Stability matrices of closed-shell Hartree-Fock

Result

A converged restricted Hartree-Fock (RHF) determinant |0⟩ has n doubly occupied orbitals i, j and virtual orbitals a, b. The spatial orbitals φ are real, orthonormal and canonical, with orbital energies ε. Repulsion integrals are written as

(pq|rs) = ∬ φ_p(1) φ_q(1) v(1,2) φ_r(2) φ_s(2),

where v is the electron repulsion. The rows of each matrix below are labelled by pairs ia and the columns by pairs jb, with D = (ε_a − ε_i) δ_ij δ_ab.

Singlet, real: A + B = D + 4(ia|jb) − (ij|ab) − (ib|ja)
Triplet, real: A + B = D − (ij|ab) − (ib|ja)
Real to complex: A − B = D − (ij|ab) + (ib|ja)

If all three matrices are positive definite, |0⟩ is a strict local minimum among determinants with n spin-up and n spin-down orbitals, real or complex. If one of them has a negative eigenvalue, the energy falls along its eigenvector. If the lowest eigenvalue is zero, second order leaves the question open.

Route 1: expansion in the density matrices

Step 1. Vary the occupied orbitals of spin σ as

φ_i → φ_i + Σ_a x_ai φ_a,

with a complex matrix x for each spin. The projector on their span is P = C(C†C)⁻¹C†, where C has the unit matrix as its occupied block and x as its virtual block. To second order, Δ = P − P⁰ has the blocks

occupied-occupied: −x†x
virtual-occupied: x
occupied-virtual: x†
virtual-virtual: xx†

Step 2. The Hartree-Fock energy is quadratic in the density matrices. Expansion about P⁰ therefore gives, with Δᵀ = Δ↑ + Δ↓ for the total change,

E − E₀ = Σ_σ tr(FΔσ) + ½ Σ_pqrs Δᵀ_pq Δᵀ_rs (pq|rs) − ½ Σ_σ Σ_pqrs Δσ_pq Δσ_rs (ps|qr).

The Fock matrix F is the same for both spins and diagonal, so the first-order blocks of Δ drop out of the first term. What remains of it is Σ_σ Σ_ia (ε_a − ε_i)|x_ai|².

Step 3. In the other two terms, second order needs just the blocks x and x†. Let u and v be the real and imaginary parts of x. The Coulomb term contains x + x* = 2u and becomes

2 Σ (u↑ + u↓)_ai (u↑ + u↓)_bj (ia|jb).

The exchange term contains four products. The two products xx and x*x* multiply (ib|ja), and the two mixed products multiply (ij|ab). Since xx + x*x* = 2(uu − vv) and xx* + x*x = 2(uu + vv), after summation over both pairs, the exchange term is

−Σ_σ Σ [(uu + vv)(ij|ab) + (uu − vv)(ib|ja)],

where uu stands for u_ai u_bj and vv for v_ai v_bj.

Step 4. Put u↑ = (s + t)/√2 and u↓ = (s − t)/√2. Then u↑ + u↓ = √2 s, so the Coulomb term is 4 Σ s_ai s_bj (ia|jb) and contains no t. In the remaining terms the cross products of s and t cancel between the spins. To second order, with s, t and v read as vectors over the pairs ia,

E − E₀ = s·[D + 4(ia|jb) − (ij|ab) − (ib|ja)]s
  + t·[D − (ij|ab) − (ib|ja)]t
  + Σ_σ vσ·[D − (ij|ab) + (ib|ja)]vσ.

These are the three matrices. The variables s, t, v↑ and v↓ are independent, so the energy rises in every direction when all three matrices are positive definite.

Route 2: matrix elements between configurations

Step 1. By Thouless' theorem, every determinant that is not orthogonal to |0⟩ is, up to a factor, exp(S)|0⟩. Here S = Σ x_AI a†_A a_I, and the capitals are spin orbitals. Consider excitations that keep the spin. The energy change is the expectation value of H − E₀ in exp(S)|0⟩, divided by the norm.

Step 2. Brillouin's theorem removes the first-order term ⟨0|H|S0⟩. The numerator then starts at second order, so the norm can be set to 1:

E − E₀ = ⟨S0|H − E₀|S0⟩ + Re⟨0|H|S²0⟩.

The factor ½ in ½S² has cancelled against the two conjugate terms.

Step 3. The Slater-Condon rules give the two kinds of matrix element:

singles with singles: (ε_A − ε_I) δ_IJ δ_AB + (AI|JB) − (AB|JI)
reference with doubles: (IA|JB) − (IB|JA)

Integration over spin leaves the first repulsion integral for every pair of spins σ, σ′ of the two excitations. The exchange integral survives for σ = σ′.

Step 4. For a singlet excitation set x↑ = x↓ = s/√2. The direct integral receives four spin combinations with weight ½, and the exchange integral receives two. Hence

A = D + 2(ia|jb) − (ij|ab), B = 2(ia|jb) − (ib|ja).

For a triplet excitation set x↑ = −x↓ = t/√2. The four direct contributions cancel, and

A = D − (ij|ab), B = −(ib|ja).

Singlet and triplet do not mix, because their direct and exchange cross terms both cancel in the spin sum.

Step 5. For either kind, with amplitudes y,

E − E₀ = Σ y*_ai A y_bj + Re Σ y_ai B y_bj.

Both matrices are real and symmetric, so the real and imaginary parts of y do not couple. A real y gives y·(A + B)y. For an imaginary y the second term changes sign relative to the first, which gives A − B. Inserting A and B yields the singlet and triplet forms of A + B. In A − B the singlet terms 2(ia|jb) cancel, so singlet and triplet share the matrix D − (ij|ab) + (ib|ja).

Worked case: a pair of dangling bonds

Take a model of two neighbouring dangling bonds on a semiconductor surface, with two electrons in orthonormal orbitals l and r. Both have one-electron energy zero, and their coupling is −w. The repulsion is U within one orbital and V between the two. Integrals containing the product lr are set to zero. The assumed parameters are w = 0.3 eV, U = 1.8 eV and V = 0.5 eV.

Left-right symmetry makes i = (l + r)/√2 and a = (l − r)/√2 canonical, and i is doubly occupied. The integrals are

(ii|ii) = (ii|aa) = (U + V)/2, (ia|ia) = (U − V)/2.

The orbital energies are ε_i = −w + (ii|ii) and ε_a = w + 2(ii|aa) − (ia|ia), so D = 2w + V. Each stability matrix is a single number:

Singlet A + B = 2w + U − V = 1.90 eV
Triplet A + B = 2w − U + V = −0.700 eV
A − B = 2w = 0.600 eV

The orbital gap D = 1.10 eV is positive, yet the triplet value is negative. A positive gap therefore does not ensure stability.

The instability can be followed to its end. Let the spin-up orbital be cos θ i + sin θ a and the spin-down orbital cos θ i − sin θ a. Then

E(θ) − E(0) = 2w(1 − cos 2θ) − ½(U − V) sin² 2θ.

For small θ this is 2θ²(2w − U + V), which is the triplet form with t² = 2θ². For U − V > 2w the curve is a convex parabola in cos 2θ, with its minimum at cos 2θ = 2w/(U − V) = 0.462. The energy there is

E(θ) − E(0) = −(U − V − 2w)²/[2(U − V)] = −0.188 eV.

The spin-up population of l exceeds its spin-down population by sin 2θ = 0.887, and the reverse holds on r. In this model the triplet eigenvector leads from RHF to a spin-polarised determinant of lower energy.

The two equal minima on either side of θ = 0 move inwards and become shallower as w grows from 0.3 to 0.45 eV. The curves show E(θ) − E(0) with U = 1.8 eV and V = 0.5 eV held fixed. At w = 0.65 eV, where 2w = U − V, the minima have merged into one at the RHF determinant.

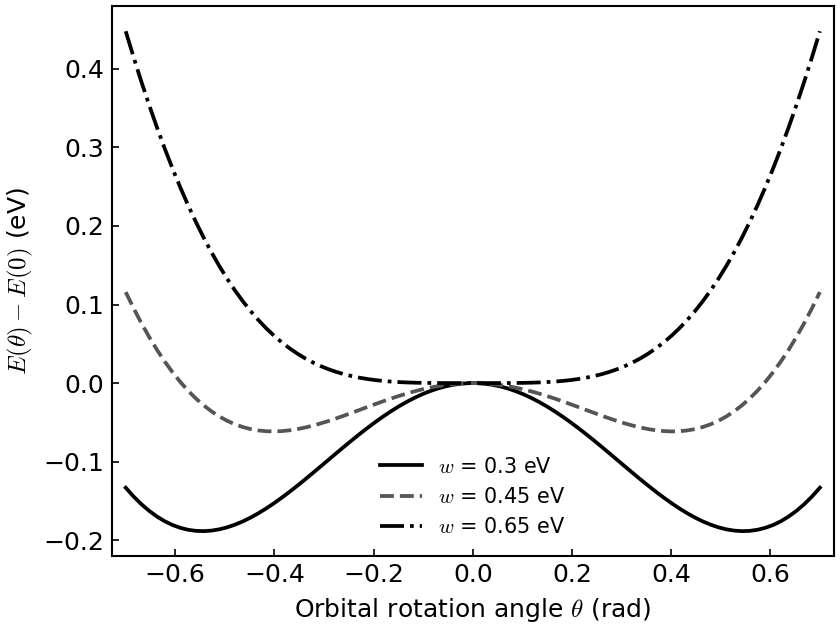

What each route assumes

Both routes assume a spin-free, real Hamiltonian with at most two-electron terms, a converged closed-shell reference, real spatial orbitals and variations that keep each orbital's spin. Both stop at second order, so they establish a local minimum and make no statement about distant determinants.

Route 1 assumes that the energy is the Hartree-Fock functional of the two spin density matrices and that these remain projectors of fixed rank. It needs no many-electron matrix elements. Canonical orbitals serve to make D diagonal. For other real orbitals with F_ai = 0, the term tr(FΔ) replaces D by F_ab δ_ij − F_ij δ_ab.

Route 2 assumes Thouless' theorem, Brillouin's theorem and the Slater-Condon rules in canonical orbitals. It needs no energy functional of the density matrix, but it does need the reference and its neighbours to be determinants of one Hamiltonian H.